# Pinch-off of a faceted window with adatom exchange between the planes

In a mask window, a top plane flanked by two sufficiently slow facets narrows as it grows and vanishes at the pinch-off thickness. The simple formula for that thickness assumes that the ratio of the two growth rates keeps one value from the first layer to the last. If adatoms can pass from one plane to its neighbour, the ratio depends on the widths of the planes, and those widths change throughout growth. The resulting shift of the pinch-off thickness is derived below to first order, together with a bound on the remainder.

## Where the constant ratio enters

Take a long stripe window of width $w$ in a mask of zero thickness. Work in the cross-section, with $x$ measured from the centre of the window and $z$ from the substrate. The crystal is bounded by a top plane at height $h$ and by two mirror-image facets tilted from it by an angle $A$, with $0<A<\pi/2$. Growth starts at $h=0$ with the facets passing through the mask edges. All three planes stay flat, no other plane appears, nothing nucleates on the mask, and the feet of the facets slide freely over it.

Rates are measured along the normal of each plane. The instantaneous rates are $V_0$ for the top plane and $V_f$ for a facet. The lower-case symbols $v_0$ and $v_f$ denote the rates of the same planes when they are of unlimited width.

When the right-hand facet has advanced a distance $p$ along its normal, it lies in the plane

$$(x-w/2)\sin A+z\cos A=p ,$$

with $dp/dt=V_f$ and $dh/dt=V_0$. It meets the top plane at $x=b/2$, where $b$ is the width of the top plane, and it has a slant length $L$ between the mask and that edge:

$$b=w-\frac{2(h\cos A-p)}{\sin A},\qquad L=\frac{h}{\sin A}. \tag{1}$$

Differentiating both expressions and eliminating the time gives

$$\frac{db}{dL}=-2(\cos A-\rho),\qquad \rho=\frac{V_f}{V_0}. \tag{2}$$

Pinch-off is the moment at which $b=0$, and quantities at that moment carry an asterisk. Integrating Eq. (2) from $b=w$ to $b=0$ gives

$$h^*=\frac{w\sin A}{2(\cos A-\bar\rho)},\qquad \bar\rho=\frac{1}{h^*}\int_0^{h^*}\rho\,dh . \tag{3}$$

Up to here nothing has been assumed about the rates except that $V_0$ is positive. The assumption under study enters when the average $\bar\rho$ is replaced by the constant $r=v_f/v_0$. With the abbreviation $\kappa=\cos A-r$, this gives the uncorrected thickness and facet length,

$$h_0=\frac{w\sin A}{2(\cos A-v_f/v_0)}=\frac{w\sin A}{2\kappa},\qquad L_0=\frac{w}{2\kappa}. \tag{4}$$

They require $v_f<v_0\cos A$, that is $\kappa>0$, which is taken to hold from here on.

Equation (3) shows what kind of effect can shift this value. A factor common to both rates cancels from $\rho$ and leaves $h^*$ unchanged, even if it varies with time or with the size of the crystal. A small change $\delta\bar\rho$ in the mean ratio changes the thickness by the fraction $\delta\bar\rho/\kappa$. Transfer of material across the edges acts in this second way, because it speeds up one plane and slows down the other.

## Growth rates with exchange across the edges

Replace the constant ratio by the following premises, in which the index $i$ stands for $0$ or $f$.

1. The gas delivers $F_i$ adatoms per unit area and time to plane $i$, independently of time and of the width of the plane.
2. Adatoms do not desorb. They are incorporated irreversibly at the rate $n_i/\tau_i$ per unit area, where $n_i$ is their areal density and $\tau_i$ is a constant.
3. Diffusion within a plane is fast enough to keep $n_i$ uniform on it. Each plane therefore advances uniformly and stays flat.
4. The net current from a facet to the top plane, per unit length of edge, is $J=k_fn_f-k_0n_0$, with constant crossing velocities $k_f$ and $k_0$. The mask neither supplies nor takes up adatoms.
5. The adatom populations are quasi-steady: the rate of change of the number of adatoms on a plane is dropped from its balance.

The top plane has two edges and each facet has one edge that carries a current, so the balances are

$$F_0b+2J=\frac{n_0b}{\tau_0},\qquad F_fL-J=\frac{n_fL}{\tau_f}.$$

Let $\Omega$ be the volume per atom of the crystal. Then $V_i=\Omega n_i/\tau_i$ and $v_i=\Omega F_i$. Define the two exchange lengths

$$a_0=k_0\tau_0,\qquad a_f=k_f\tau_f .$$

For an adatom on a facet, $a_f/L$ is the rate of leaving across the edge divided by the rate of incorporation. On the top plane the corresponding ratio is $2a_0/b$. In terms of the volume current $q=\Omega J$, the balances become

$$V_0=v_0+\frac{2q}{b},\qquad V_f=v_f-\frac{q}{L},\qquad q=a_fV_f-a_0V_0 . \tag{5}$$

These relations conserve material. The cross-section has the area $h(b+h\cot A)$, which by Eq. (1) grows at the rate $V_0b+2V_fL$. By Eq. (5) this equals the supply from the gas, $v_0b+2v_fL$.

Eliminating $q$ leaves two linear equations,

$$(b+2a_0)V_0-2a_fV_f=v_0b,\qquad -a_0V_0+(L+a_f)V_f=rv_0L ,$$

with determinant $N=bL+a_fb+2a_0L$. Their solution is

$$V_0=v_0\frac{bL}{N}(1+a_fG),\qquad V_f=v_0\frac{bL}{N}(r+a_0G),\qquad q=v_0\frac{bL}{N}\Lambda , \tag{6}$$

where

$$G=\frac1L+\frac{2r}{b},\qquad \Lambda=ra_f-a_0 . \tag{7}$$

The length $\Lambda$ sets the direction and strength of the transfer. For $\Lambda>0$ material flows from the facets to the top plane, and for $\Lambda<0$ it flows the other way. Between wide planes the current tends to the constant $v_0\Lambda$.

The ratio of the rates depends on the shape of the crystal through the single variable $G$:

$$\rho=\frac{r+a_0G}{1+a_fG}=r-\frac{\Lambda G}{1+a_fG}. \tag{8}$$

It is a weighted mean of $r$ and $a_0/a_f$, with weights in the proportion $1:a_fG$. The assumption $\rho=r$ is recovered when $\Lambda=0$, and it is approached when both planes are wide.

For $\Lambda\neq0$ the assumption fails at both ends of the growth, however wide the window. At the start the facets have no length, $G$ diverges, and Eq. (6) gives $V_0=v_0$ and $V_f=v_0a_0/a_f$. At pinch-off the top plane has no width, $G$ diverges again, and Eq. (6) gives $V_f=v_f$ and $V_0=v_fa_f/a_0$. In each case the rate of the narrow plane is set by the adatoms of its wide neighbour, and $\rho=a_0/a_f$.

## A second condition for pinch-off

Introduce two further lengths,

$$\eta=a_f\cos A-a_0=\kappa a_f+\Lambda,\qquad b_c=\frac{2r\eta}{\kappa}. \tag{9}$$

Substituting Eq. (8) into Eq. (2) gives the equation for the shape,

$$\frac{db}{dL}=-2\,\frac{\kappa+\eta G}{1+a_fG}. \tag{10}$$

The fraction on the right, which equals $\cos A-\rho$, is a weighted mean of $\kappa$ and $\eta/a_f$. Three cases follow from the sign of $\eta$.

If $\eta>0$, both of these numbers are positive. The top plane then narrows with a slope $|db/dL|$ of at least

$$m=2\min(\kappa,\ \eta/a_f),$$

and it vanishes at a finite thickness.

If $\eta<0$, consider a top plane of width $b=|b_c|$. There $G>2r/|b_c|=\kappa/|\eta|$, so that $\kappa+\eta G<0$ and $db/dL>0$. A top plane that starts wider than $|b_c|$ therefore cannot narrow to that width.

If $\eta=0$, the inequality $1+a_fG>2ra_f/b$ gives $db/dL>-\kappa b/(ra_f)$. The width stays above $w\exp[-\kappa L/(ra_f)]$ and does not reach zero at any finite thickness.

With exchange, a window that satisfies $v_f<v_0\cos A$ thus pinches off if and only if it also satisfies

$$a_0<a_f\cos A . \tag{11}$$

This second condition follows from the first when $\Lambda\ge0$, and it is a separate requirement when $\Lambda<0$. It is taken to hold in the derivation that follows.

## The first correction

Let $a$ stand for the common scale of $a_0$ and $a_f$, and consider $a/w\to0$ with $A$, $r$ and $a_0/a_f$ fixed. Expanding Eq. (8) directly gives $\rho\approx r-\Lambda G$. The average of this expression along the uncorrected path $b=w-2\kappa L$ diverges logarithmically at both ends, so the two ends have to be treated without that expansion.

Write Eq. (10) as

$$(\kappa+\eta G)\,dL+\tfrac12(1+a_fG)\,db=0 . \tag{12}$$

Near the start, $G$ is dominated by $1/L$. With that term alone, multiplication by $L/(L+a_f)$ separates the variables:

$$\left[\kappa+\frac{\Lambda}{L+a_f}\right]dL+\frac12\,db=0 .$$

Near pinch-off, $G$ is dominated by $2r/b$. With that term alone, multiplication by $b/(b+b_c)$ separates them:

$$\kappa\,dL+\left[\frac12-\frac{r\Lambda}{\kappa(b+b_c)}\right]db=0 .$$

Now keep both terms of $G$ and multiply Eq. (12) by the product of the two factors, $Lb/[(L+a_f)(b+b_c)]$. Using $\eta-\kappa a_f=\Lambda$ and $b_c-2ra_f=2r\Lambda/\kappa$, one finds

$$\left[\kappa+\frac{\Lambda}{L+a_f}\right]dL+\left[\frac12-\frac{r\Lambda}{\kappa(b+b_c)}\right]db=\frac{\eta b_c\,dL+ra_f^2\,db}{(L+a_f)(b+b_c)} . \tag{13}$$

No term has been dropped. The left side is separated, and the coefficients in the numerator on the right are of second order in $a$. Integrate from $(L,b)=(0,w)$ to $(L^*,0)$, and define

$$\Phi(L)=\kappa L-\frac w2+\Lambda\ln\left(1+\frac{L}{a_f}\right)+\frac{r\Lambda}{\kappa}\ln\left(1+\frac{w}{b_c}\right). \tag{14}$$

The result is

$$\Phi(L^*)=R,\qquad R=\int_0^{L^*}\frac{K\,dL}{(L+a_f)(b+b_c)} , \tag{15}$$

where $K=\eta b_c+ra_f^2\,db/dL$.

### Bound on the remainder

Inserting Eq. (10) into $K$ gives

$$K=\Lambda\left[b_c+\frac{2ra_f}{1+a_fG}\right].$$

The bracket is positive and at most $b_c+2ra_f$, so $R$ has the sign of $\Lambda$. Because the top plane narrows with a slope of at least $m$, its width obeys $b\ge m(L^*-L)$. Putting this lower limit into the denominator of Eq. (15) and integrating by partial fractions gives

$$|R|\le|\Lambda|\,(b_c+2ra_f)\,\frac{\ln(1+L^*/a_f)+\ln(1+mL^*/b_c)}{m(L^*+a_f)+b_c}. \tag{16}$$

By Eq. (10), the mean slope $w/L^*$ lies between $2\kappa$ and $2\eta/a_f$, so $L^*$ is of order $w$. The lengths $\Lambda$ and $b_c$ are of order $a$. The remainder is therefore at most of order $(a^2/w)\ln(w/a)$.

### The shift of the thickness

Equations (14) and (15) now show that $L^*-L_0$ is of order $a\ln(w/a)$. Replacing $L^*$ by $L_0$ inside the logarithm changes $\Phi$ by a term of order $(a^2/w)\ln(w/a)$, and omitting the ones inside both logarithms changes it by a term of order $a^2/w$. Neither change exceeds the order of the bound on $R$. Solving for $L^*$ and multiplying by $\sin A$ gives

$$h^*=h_0+\delta h+O\!\left(\frac{a^2}{w}\ln\frac wa\right),$$

with the first correction

$$\boxed{\;\delta h=-\frac{\Lambda\sin A}{\kappa}\left[\ln\frac{L_0}{a_f}+\frac{r}{\kappa}\ln\frac{w}{b_c}\right]\;} \tag{17}$$

or, relative to the uncorrected thickness,

$$\frac{\delta h}{h_0}=-\frac{2\Lambda}{w}\left[\ln\frac{L_0}{a_f}+\frac{r}{\kappa}\ln\frac{w}{b_c}\right]. \tag{18}$$

The two logarithms belong to the two terms of $G$. The first comes from the change $-q/L$ in the facet rate, accumulated while the facet lengthens from about $a_f$ to $L_0$. The second comes from the change $2q/b$ in the rate of the top plane, accumulated while that plane narrows from $w$ to about $b_c$.

Both act in the same direction. A flow towards the top plane slows the facets and speeds up the top plane, which lowers $\rho$ and brings pinch-off to a smaller thickness. A flow towards the facets raises $\rho$ and postpones pinch-off to a larger thickness.

Since $L_0$ is proportional to $w$ and $1+r/\kappa=\cos A/\kappa$, the correction depends on the window width according to

$$\frac{d(\delta h)}{d\ln w}=-\frac{\Lambda\sin A\cos A}{\kappa^2}. \tag{19}$$

Its magnitude grows logarithmically with $w$, while its share of $h_0$ falls as $(\ln w)/w$. The pinch-off thickness is thus no longer proportional to the window width.

## Size of the correction in a germanium window

Consider a Ge (100) stripe window of width $w$ = 500 nm, bounded by (311) facets at $A$ = 25.2°, with the given rate ratio $r$ = 0.6. Then $\kappa$ = 0.305, and Eq. (4) gives $L_0$ = 820 nm and $h_0$ = 349.2 nm.

For the exchange lengths take the assumed values $a_0$ = 3 nm and $a_f$ = 10 nm. The corrections below rest on these values, so they are results for the model and not properties of germanium. Equations (7) and (9) give $\Lambda$ = 3 nm, $\eta$ = 6.05 nm and $b_c$ = 23.8 nm. Condition (11) holds, and material flows towards the top plane. The rate ratio starts and ends at $a_0/a_f$ = 0.30, and at pinch-off the top plane grows at 2.0 times $v_0$.

The two terms in the bracket of Eq. (17) are 4.41 for the facets and 5.99 for the top plane. They lower the thickness by 18.5 nm and 25.1 nm respectively. The first correction is therefore $\delta h$ = -43.6 nm, a reduction by 12.5 %, and the corrected thickness is 305.6 nm. Although $\Lambda$ is no more than 0.60 % of the window width, Eq. (18) multiplies this fraction by a factor of 20.8.

The bound on the remainder shows how much of the shift the first correction accounts for. For $\Lambda>0$ the function $\Phi$ increases with $L$ and $R$ is positive. Hence $L^*$ exceeds the root $L_-$ of $\Phi=0$, which is 718.1 nm. Also $m=2\kappa$ and $L^*<L_0$. Using $L_0$ in the numerator of Eq. (16) and $L_-$ in its denominator gives

$$R<R_+=\Lambda\,(b_c+2ra_f)\,\frac{\ln(1+L_0/a_f)+\ln(1+w/b_c)}{2\kappa(L_-+a_f)+b_c},$$

and here $R_+$ = 1.73 nm. The root of $\Phi=R_+$ is an upper limit on $L^*$. The pinch-off thickness of the model consequently lies between 305.7 nm and 308.1 nm. The first-order value differs from it by at most 2.5 nm, which is 5.7 % of the correction itself.

A fourth-order Runge–Kutta integration of Eq. (10), with $b$ as the independent variable, gives $h^*$ = 308 nm, inside this interval. By Eq. (3), that thickness corresponds to a mean ratio $\bar\rho$ = 0.559. Solving Eq. (4) for the rate ratio from the pinch-off thickness of this window would return that lower value in place of 0.6.

The table gives the first-order results for four assumed values of $a_f$, with $w$, $A$, $r$ and $a_0$ unchanged.

| $a_f$ (nm) | $\Lambda$ (nm) | $b_c$ (nm) | $\delta h$ (nm) | $\delta h/h_0$ (%) |
|---|---|---|---|---|
| 4 | -0.6 | 2.4 | 13.2 | 3.8 |
| 6 | 0.6 | 9.6 | -10.6 | -3.0 |
| 8 | 1.8 | 16.7 | -28.5 | -8.2 |
| 10 | 3.0 | 23.8 | -43.6 | -12.5 |

The correction changes sign at $a_f=a_0/r$ = 5 nm, where the current across the edges vanishes. For $a_f$ at or below $a_0/\cos A$ = 3.32 nm, condition (11) fails and the top plane does not vanish. All these cases share the same wide-plane rates, so $v_0$ and $v_f$ do not determine even the sign of the correction.

For $a_f$ = 10 nm and a wider window of 5000 nm, Eq. (17) gives $\delta h$ = -72.2 nm. The shift is larger in magnitude, as Eq. (19) requires, but it is a reduction by just 2.1 % of the uncorrected thickness of that window.

The window width $w$ is varied in the figure, which compares the relative shift of Eq. (18) with the limits set by $\Phi=0$ and $\Phi=R_+$, for $A$ = 25.2°, $r$ = 0.6, $a_0$ = 3 nm and $a_f$ = 10 nm. The first-order value stays close to the lower limit, and the two limits, which enclose the exact shift of the model, draw together as the window widens. The shift itself fades much more slowly, as $(\ln w)/w$, so the pinch-off thickness is still measurably below $h_0$ at widths where the remainder is already negligible.

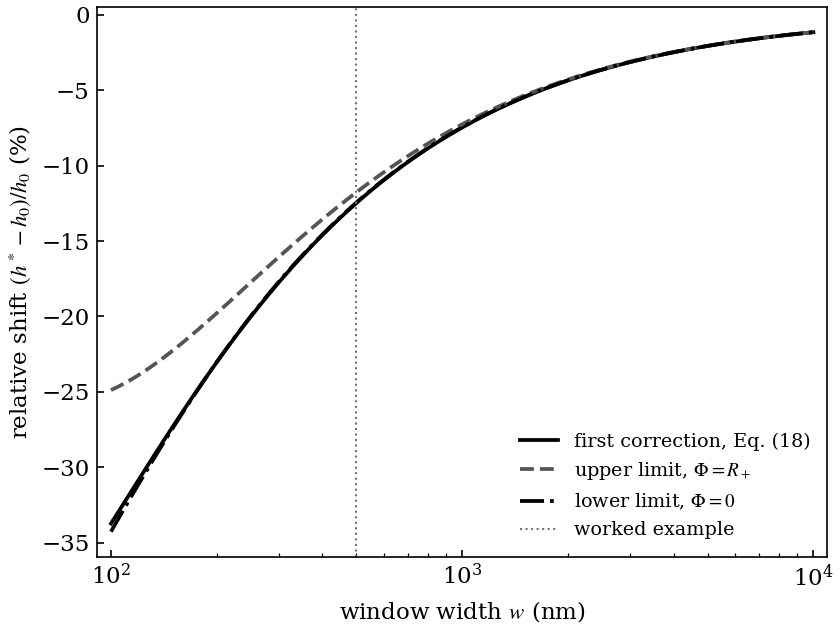

Equation (17) holds for a long stripe with flat planes and a mask of zero thickness, under premises 1 to 5, with $v_f<v_0\cos A$ and $a_0<a_f\cos A$. It is the leading term for exchange lengths small compared with the window, with $a_f\ll L_0$, $b_c\ll w$ and $|\delta h|\ll h_0$.